\section*{Mean number of wall hits and the recombination loss in a duct}

I follow a single radical through a duct in free-molecular flow and ask how many times it hits the wall before it leaves. From the mean of this number I derive an upper bound on the fraction of radicals that recombine. I then work out what the bound gives for a duct fed through one opening and for a bend, and I apply it to Cl atoms in a T-junction.

\subsection*{Premises and notation}

\begin{enumerate}
\item[P1.] The duct is a bounded, connected region $V$ with a piecewise smooth boundary $S$. The boundary consists of the wall $W$, of area $A_w$, and of plane openings $O_i$, of areas $A_i$. The openings together form $O$, of area $A_o=\sum_i A_i>0$. An atom that reaches an opening from inside has escaped, even if it is the opening by which it came in.
\item[P2.] Between wall hits an atom flies in a straight line. There are no collisions and no reactions in the gas.
\item[P3.] An atom that survives a wall hit is re-emitted from the point of impact according to the cosine law, independently of how it arrived.
\item[P4.] At each hit the atom is removed by recombination with a probability $g$, where $0\le g<1$. This probability does not depend on position, velocity or earlier history, and the molecules formed return no atoms to the gas. I write $s=1-g$ for the probability of surviving one hit.
\item[P5.] Atoms enter at points distributed uniformly over all of $O$, with directions distributed according to the cosine law. Opening $O_i$ thus receives the share $A_i/A_o$ of the entries.
\item[P6.] The wall has no closed-off part. By this I mean that there is no subset of $W$ of positive area from which almost all flights end on that same subset.
\end{enumerate}

P5 describes an isotropic gas in the same state behind every opening: the number of atoms that cross a surface element at the angle $\theta$ to its normal is proportional to the projected area of the element, and hence to $\cos\theta$.

By P4, removal is independent of the path. I may therefore first generate the whole path as if $g$ were zero, and afterwards decide at each of its hits whether the atom is removed there. I let $N$ be the number of wall hits on this path between entry and escape. Crossings of an opening are not counted as hits, and a direct flight from one opening to another has $N=0$. Probabilities $P$ and means $\langle\cdot\rangle$ without an index refer to the entry P5. With an index $i$ they refer to uniform cosine-law entry through $O_i$ alone.

\subsection*{The flight kernel}

The cosine law assigns the probability $\cos\theta\,d\Omega/\pi$ to the solid angle $d\Omega$ at the angle $\theta$ from the inward normal. It is normalised, since
\begin{equation}
\frac{1}{\pi}\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=1 .
\label{eq:cosine}
\end{equation}
Let $x$ and $y$ be points of $S$, and let $\theta_x$ and $\theta_y$ be the angles between the segment joining them and the inward normals at its two ends. Seen from $x$, an element $dA_y$ subtends the solid angle $\cos\theta_y\,dA_y/|x-y|^2$, provided that nothing lies in between. A flight that starts at $x$ therefore ends in $dA_y$ with the probability $k(x,y)\,dA_y$, where
\begin{equation}
k(x,y)=v(x,y)\,\frac{\cos\theta_x\cos\theta_y}{\pi\,|x-y|^2}.
\label{eq:kernel}
\end{equation}
Here $v(x,y)=1$ if the open segment from $x$ to $y$ lies in $V$, and $v(x,y)=0$ otherwise. The shadow cast by the inner side of a bend is contained in $v$. By P3 and P5 the same kernel describes flights from the wall and flights from an opening.

I need two properties of $k$:
\begin{equation}
k(x,y)=k(y,x),\qquad \int_S k(x,y)\,dA_y=1 .
\label{eq:props}
\end{equation}
The first holds because a segment is unobstructed in both directions or in neither, and because the remaining factor in \eqref{eq:kernel} is symmetric. The second holds because $V$ is bounded. Every ray from $x$ into $V$ meets the boundary at a first point, so the integral over $S$ is the integral \eqref{eq:cosine} over directions.

For bounded functions $u$ and $w$ on the wall I define an operator and a scalar product,
\begin{equation}
(Kw)(x)=\int_W k(x,y)\,w(y)\,dA_y,\qquad (u,w)=\int_W u\,w\,dA .
\end{equation}
The symmetry of $k$ gives $(u,Kw)=(Ku,w)$. Since $k\ge0$, the operator $K$ preserves inequalities between functions. I write $\mathbf 1$ for the function equal to one on the wall and $I$ for the identity operator, so that $(\mathbf 1,\mathbf 1)=A_w$.

The probability that a flight from the wall point $x$ ends on $O_i$, and the probability that it ends on any opening, are
\begin{equation}
e_i(x)=\int_{O_i}k(x,y)\,dA_y,\qquad e(x)=\sum_i e_i(x).
\end{equation}
Splitting the integral in \eqref{eq:props} into its parts over the wall and over the openings gives
\begin{equation}
e=\mathbf 1-K\mathbf 1 .
\label{eq:closure}
\end{equation}
If $e>0$ almost everywhere on the wall, P6 is satisfied, because every part of the wall then sends some flights to an opening.

\subsection*{Counting the hits}

Take an atom that enters through $O_i$. Its starting point has the density $1/A_i$, so its first wall hit has the density
\begin{equation}
p_1(y)=\frac{1}{A_i}\int_{O_i}k(x,y)\,dA_x=\frac{e_i(y)}{A_i}.
\end{equation}
The second equality uses the symmetry of $k$. It says that the function which describes escape from the wall also describes arrival on it.

By P3 each later flight starts afresh from the last point of impact. The density of hit number $n+1$ is therefore
\begin{equation}
p_{n+1}(y)=\int_W p_n(x)\,k(x,y)\,dA_x=(Kp_n)(y),
\end{equation}
and by induction $p_n=K^{n-1}e_i/A_i$. The integral of $p_n$ over the wall is the probability that an $n$th hit takes place at all. Weighting the openings with $A_i/A_o$, I obtain
\begin{equation}
P_i(N\ge n)=\frac{(\mathbf 1,K^{n-1}e_i)}{A_i},\qquad
P(N\ge n)=\frac{(\mathbf 1,K^{n-1}e)}{A_o}
\label{eq:tail}
\end{equation}
for $n\ge1$. A path with $N$ hits satisfies the condition $N\ge n$ for the $N$ values $n=1,\dots,N$. Taking the mean of this count gives
\begin{equation}
\langle N\rangle=\sum_{n=1}^{\infty}P(N\ge n).
\label{eq:tailsum}
\end{equation}
All terms are non-negative, so this identity does not presuppose that the mean is finite.

\subsection*{The mean-bounce theorem}

I insert \eqref{eq:closure} into \eqref{eq:tail}. Since $K^{n-1}e=K^{n-1}\mathbf 1-K^n\mathbf 1$, the sum of the first $M$ terms telescopes:
\begin{equation}
\sum_{n=1}^{M}P(N\ge n)=\frac{A_w-(\mathbf 1,u_M)}{A_o},\qquad u_M=K^M\mathbf 1 .
\label{eq:partial}
\end{equation}
The function $u_M(x)$ is the probability that the next $M$ flights of an atom leaving $x$ all end on the wall. It is non-negative, so \eqref{eq:partial} already shows that $\langle N\rangle\le A_w/A_o$. In particular $N$ is finite with probability one, and almost every path ends in an escape.

To obtain equality I have to show that $(\mathbf 1,u_M)$ tends to zero. Equation \eqref{eq:closure} gives $K\mathbf 1\le\mathbf 1$, and applying $K^M$ gives $u_{M+1}\le u_M$. The sequence thus decreases to a limit $u$ with $0\le u\le1$. By dominated convergence in $u_{M+1}=Ku_M$, the limit satisfies $Ku=u$.

Now let $w$ be any bounded function on the wall, extended by zero to the openings. I expand the square in the following double integral. By \eqref{eq:props}, the terms with $w(x)^2$ and $w(y)^2$ each contribute $(w,w)/2$, and the mixed term contributes $-(w,Kw)$. Hence
\begin{equation}
\frac12\int_S\int_S k(x,y)\,[w(x)-w(y)]^2\,dA_x\,dA_y=(w,(I-K)w)\ge0 .
\label{eq:square}
\end{equation}
For $w=u$ the right-hand side vanishes. Therefore $u(x)=u(y)$ for almost all pairs of points with $k(x,y)>0$. Almost every flight from the set where $u>0$ then ends at a point where $u>0$. That point lies in the same set, and not on an opening, where $u$ is zero. By P6 the set has zero area. So $(\mathbf 1,u_M)\to0$, and \eqref{eq:tailsum} and \eqref{eq:partial} give the mean-bounce theorem,
\begin{equation}
\boxed{\;\langle N\rangle=\frac{A_w}{A_o}\equiv m\;}
\label{eq:theorem}
\end{equation}
It holds for every shape that satisfies P1 and P6, with the flights, re-emission and entry of P2, P3 and P5. The mean includes the atoms that cross the duct without a hit and those that return through their own entrance.

\subsection*{The loss bound}

I now switch on recombination. An atom whose path has $N$ hits survives all of them with the probability $s^N$. Equivalently, it is removed at hit $n$ if the path has such a hit, if it survives the $n-1$ earlier ones, and if it then recombines. The recombined fraction $f$ of the entering atoms therefore has the two forms
\begin{equation}
f=1-\langle s^N\rangle=g\sum_{n=1}^{\infty}s^{n-1}P(N\ge n).
\label{eq:loss}
\end{equation}
As a function of a real variable $t$, the power $s^t$ has the second derivative $s^t(\ln s)^2\ge0$. It is convex and lies on or above its tangent at $t=m$:
\begin{equation}
s^N\ge s^m+(N-m)\,s^m\ln s .
\label{eq:tangent}
\end{equation}
When I take the mean, the last term drops out by \eqref{eq:theorem}. What remains is Jensen's inequality $\langle s^N\rangle\ge s^m$, and with \eqref{eq:loss} it gives the loss bound
\begin{equation}
\boxed{\;f\le B_1\equiv1-(1-g)^{A_w/A_o}\;}
\label{eq:bound}
\end{equation}

The bound has the same initial slope as the loss itself. As $g\to0$, the sum in \eqref{eq:loss} increases to the sum \eqref{eq:tailsum}, so $f/g\to m$ by monotone convergence. Differentiating $B_1$ at $g=0$ gives $B_1/g\to m$ as well. Hence $f/B_1\to1$ in this limit, for every duct that meets the premises.

\subsection*{A sharper bound from the same premises}

The step \eqref{eq:tangent} used the mean of $N$ and no other property of its distribution. The symmetry of $K$ allows a second estimate. For $0<g<1$ I set
\begin{equation}
H=I-sK=gI+s(I-K).
\end{equation}
This operator is symmetric, and by \eqref{eq:square} it is positive definite. Its inverse is the series $\sum_{n\ge0}s^nK^n$, which converges on bounded functions because $s<1$ and $K$ does not increase the supremum of $|w|$. Equations \eqref{eq:tail} and \eqref{eq:loss} then read $f=g\,(\mathbf 1,H^{-1}e)/A_o$.

From \eqref{eq:closure} I have $H\mathbf 1=g\mathbf 1+se$. Applying $H^{-1}$ and writing $\phi=H^{-1}\mathbf 1$ gives $sH^{-1}e=\mathbf 1-g\phi$, so that
\begin{equation}
f=\frac{g}{sA_o}\,\bigl[A_w-g\,(\mathbf 1,\phi)\bigr].
\label{eq:lossphi}
\end{equation}
An upper bound on $f$ thus follows from a lower bound on $(\mathbf 1,\phi)$. The Cauchy--Schwarz inequality for the scalar product $(u,Hw)$ supplies one:
\begin{equation}
A_w^2=(\mathbf 1,H\phi)^2\le(\mathbf 1,H\mathbf 1)\,(\phi,H\phi)
=\bigl[gA_w+s\,(\mathbf 1,e)\bigr]\,(\mathbf 1,\phi).
\end{equation}
By \eqref{eq:tail}, $(\mathbf 1,e)=A_o\,P(N\ge1)\le A_o$. Therefore $(\mathbf 1,\phi)\ge A_w m/(gm+s)$, and \eqref{eq:lossphi} becomes
\begin{equation}
f\le\frac{gm}{s}\left(1-\frac{gm}{gm+s}\right)=\frac{gm}{1-g+gm}\equiv B_2 .
\label{eq:sharp}
\end{equation}
For $m\ge1$, Bernoulli's inequality gives $s^{-m}=(1+g/s)^m\ge1+gm/s$. This is the same as $s^m\le s/(s+gm)$, so $B_2\le B_1$ whenever the wall area is at least the area of the openings.

\subsection*{Feeding through one opening}

A source attached to one opening does not satisfy P5, so I need the statements that survive for such an entry. Let $m_i=\langle N\rangle_i$, and let $f_i$ be the recombined fraction for entry through $O_i$. The entry P5 is the mixture of these entries with the weights $A_i/A_o$, which gives the sum rules
\begin{equation}
\sum_i A_i\,m_i=A_w,\qquad \sum_i A_i\,f_i=A_o f .
\label{eq:sumrule}
\end{equation}
Every term is non-negative, and so $m_i\le A_w/A_i$. The tangent argument applies to each opening separately, with $m_i$ in place of $m$. Since $1-s^t$ does not decrease with $t$,
\begin{equation}
f_i\le1-(1-g)^{m_i}\le1-(1-g)^{A_w/A_i}.
\label{eq:single}
\end{equation}
If symmetries of the duct carry each opening into every other, all $m_i$ are equal and all $f_i$ are equal. Then \eqref{eq:sumrule} gives $m_i=m$ and $f_i=f$, and the bounds \eqref{eq:bound} and \eqref{eq:sharp} hold for a single inlet as they stand.

The loss $f_i$ includes atoms that would have returned to the source. To isolate the effect on delivery, I let $T_1(g)$ be the probability that an atom entering through $O_1$ leaves, unrecombined, through any other opening. A path that starts on $O_i$ has $N=n\ge1$ and ends on $O_j$ with the probability $(e_j,K^{n-1}e_i)/A_i$, which is the density of its $n$th hit integrated against the probability of escape through $O_j$. On this path the atom recombines with the probability $1-s^n$. I therefore define
\begin{equation}
\Lambda_{ij}=\sum_{n=1}^{\infty}(1-s^n)\,(e_j,K^{n-1}e_i).
\end{equation}
These numbers are non-negative, and $\Lambda_{ij}=\Lambda_{ji}$ because $K$ is symmetric. Paths without a hit lose no atoms, so
\begin{equation}
A_o f=\sum_{i,j}\Lambda_{ij},\qquad
A_1\,[T_1(0)-T_1(g)]=\sum_{j\ne1}\Lambda_{1j}.
\end{equation}
The first sum contains the second one twice, once as $\sum_{j\ne1}\Lambda_{1j}$ and once as $\sum_{j\ne1}\Lambda_{j1}$. Dropping its other terms gives
\begin{equation}
T_1(0)-T_1(g)\le\frac{A_o}{2A_1}\,f\le\frac{A_o}{2A_1}\,B_2 .
\label{eq:delivery}
\end{equation}

\subsection*{A circular bend}

Consider a tube of radius $r$ whose centre line is a circular arc of radius $\rho>r$ and angle $\beta<2\pi$, with length $\ell=\rho\beta$. Let $\psi$ be the angle around the cross-section, measured from the outer side of the bend. The strip of wall at $\psi$ has the width $r\,d\psi$ and the length $(\rho+r\cos\psi)\beta$, so
\begin{equation}
A_w=\int_0^{2\pi}(\rho+r\cos\psi)\,\beta\,r\,d\psi=2\pi r\ell,\qquad A_o=2\pi r^2 .
\end{equation}
To check P6, I note that each small wall patch is in full view of the patch opposite to it across the tube. A closed-off part that contained a piece of the first patch would have to contain all of the second, and then all of the first. Through overlapping patches it would extend over the whole wall. This is impossible, because the wall near the ends sends flights to the openings.

The mirror plane halfway along the bend exchanges the two openings. For entry through either end I therefore have
\begin{equation}
m_1=\frac{\ell}{r},\qquad f_1\le1-(1-g)^{\ell/r}.
\end{equation}
A straight tube of the same radius and length has the same two areas. Bending a tube at fixed centre-line length thus changes neither the mean number of hits nor the bound on the loss.

\subsection*{A solvable check}

Take a sphere of radius $R$ from which non-overlapping caps have been cut off by planes. Cap $i$ covers the fraction $a_i$ of the spherical surface, and I write $a=\sum_i a_i$. The flat discs left by the cuts are the openings, and the areas are
\begin{equation}
A_w=4\pi R^2(1-a),\qquad A_i=4\pi R^2a_i(1-a_i).
\end{equation}
For two points on a sphere, $\cos\theta_x=\cos\theta_y=|x-y|/(2R)$, so the kernel \eqref{eq:kernel} is the constant $1/(4\pi R^2)$. A flight from the wall crosses disc $i$ if and only if its continuation would strike cap $i$. Hence $e_i=a_i$ and $K\mathbf 1=(1-a)\mathbf 1$. Equation \eqref{eq:tail} and the geometric series give
\begin{equation}
P_i(N\ge n)=\frac{(1-a)^n}{1-a_i},\qquad m_i=\frac{1-a}{a\,(1-a_i)} .
\end{equation}
It follows that $\sum_iA_im_i=4\pi R^2(1-a)=A_w$, in agreement with \eqref{eq:sumrule}.

With a single opening, $m=1/a$, and \eqref{eq:loss} sums to $f=g/(g+sa)=B_2$. The bound \eqref{eq:sharp} is thus attained for every $m>1$, and in that range it cannot be lowered without more information than $g$ and $m$.

With unequal openings, the largest one has the largest $m_i$, which then exceeds the weighted mean $m$. Since $f_i/g\to m_i$ and $B_1/g\to m$, the loss for that inlet exceeds $B_1$ at small enough $g$. The average over all openings is therefore a necessary premise of \eqref{eq:bound} for a general shape, and an inlet that is not equivalent to the others calls for \eqref{eq:single}.

\subsection*{Chlorine atoms in a coated T-junction}

I take a model junction of round tubes of radius $r=20$~mm. Each of its three arms has the length $L=100$~mm, measured from the intersection of the axes to the opening. I describe the coating by an assumed recombination probability $g=0.005$ for Cl atoms, and I take P2--P4 to hold. The figures below are results of this model.

In Cartesian coordinates $(X,Y,Z)$, the straight run is $Y^2+Z^2\le r^2$ with $|X|\le L$, and the stem is $X^2+Y^2\le r^2$ with $0\le Z\le L$. Each of the two cylinders is convex, so every wall point sees an opening of its own cylinder. Thus $e>0$, and P6 holds.

On the surface of the run I put $Y=r\cos\psi$ and $Z=r\sin\psi$. The stem removes the part with $0<\psi<\pi$ and $|X|<r\sin\psi$. On the surface of the stem I put $X=r\cos\chi$ and $Y=r\sin\chi$. Its wall extends from $Z=r|\cos\chi|$ to $Z=L$. The wall area is therefore
\begin{equation}
A_w=4\pi rL-\int_0^{\pi}2r^2\sin\psi\,d\psi+\int_0^{2\pi}\bigl(L-r|\cos\chi|\bigr)\,r\,d\chi
=6\pi rL-8r^2 .
\end{equation}
With $A_o=3\pi r^2$, the theorem \eqref{eq:theorem} gives
\begin{equation}
m=\frac{2L}{r}-\frac{8}{3\pi}.
\end{equation}
The areas are $A_w=345$~cm$^2$ and $A_o=37.7$~cm$^2$. Without recombination, a Cl atom that enters according to P5 hits the wall on average $m=9.15$ times. By \eqref{eq:bound}, at most 4.48\,\% of the atoms entering in this way recombine. The sharper bound \eqref{eq:sharp} lowers this limit to 4.40\,\%.

Now let the source feed the stem, which I call $O_1$, and let the two ends of the run lead to the chamber. No symmetry carries the stem into an end of the run, so I use \eqref{eq:single}. The mean number of hits is at most $A_w/A_1=3m=27.5$, and at most 12.9\,\% of the atoms from the source recombine. By \eqref{eq:delivery}, with $A_o/(2A_1)=3/2$, recombination lowers the flow delivered to the chamber by at most 6.59\,\% of the flow that enters the stem.

Finally I invert \eqref{eq:single} to obtain a requirement on the coating. The recombined fraction of the atoms from the source does not exceed a chosen limit $f_*$ if
\begin{equation}
g\le1-(1-f_*)^{A_1/A_w}.
\end{equation}
For $f_*=5\,\%$, a recombination probability of at most 0.187\,\% per hit is sufficient in this junction.

Compared with the bounds $B_1$ and $B_2$ for entry through all openings, the bound for the stem inlet is three times as high at small $g$, and the bound on the loss of delivered flow is $3/2$ times as high, as the plot against $g$ shows for this junction with $m=9.15$. All four rise in proportion to $g$ at first, and $B_2$ falls visibly below $B_1$ only when $gm$ is no longer small. The curve for the stem inlet crosses the limit $f_*=5\,\%$ at $g=0.00187$.

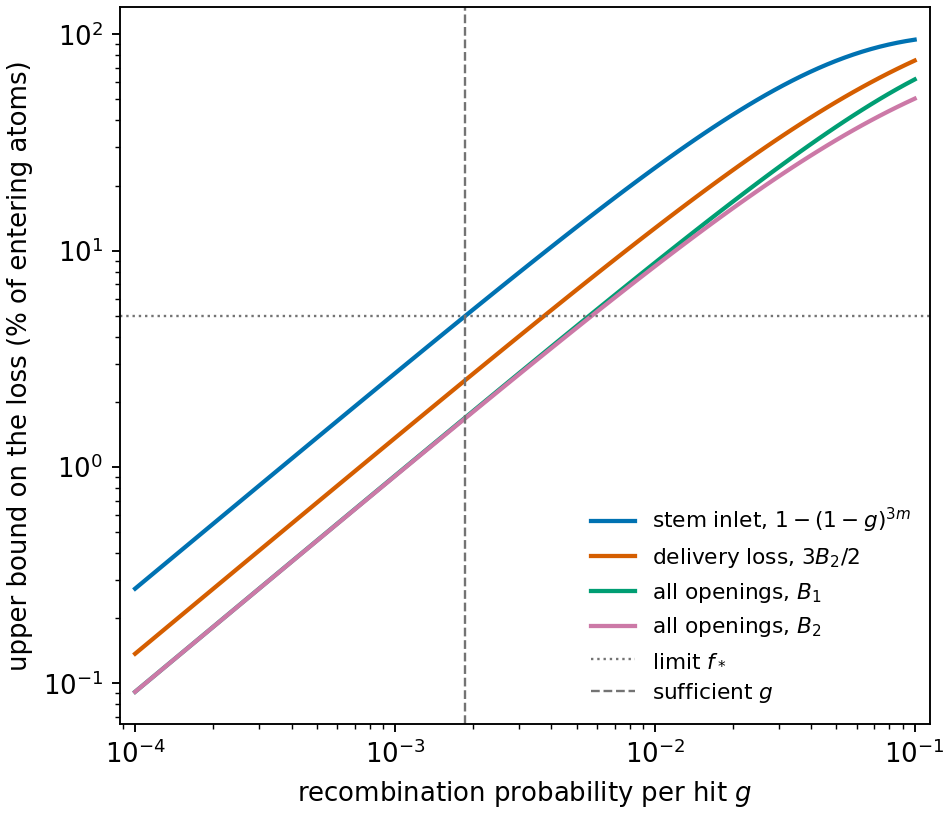

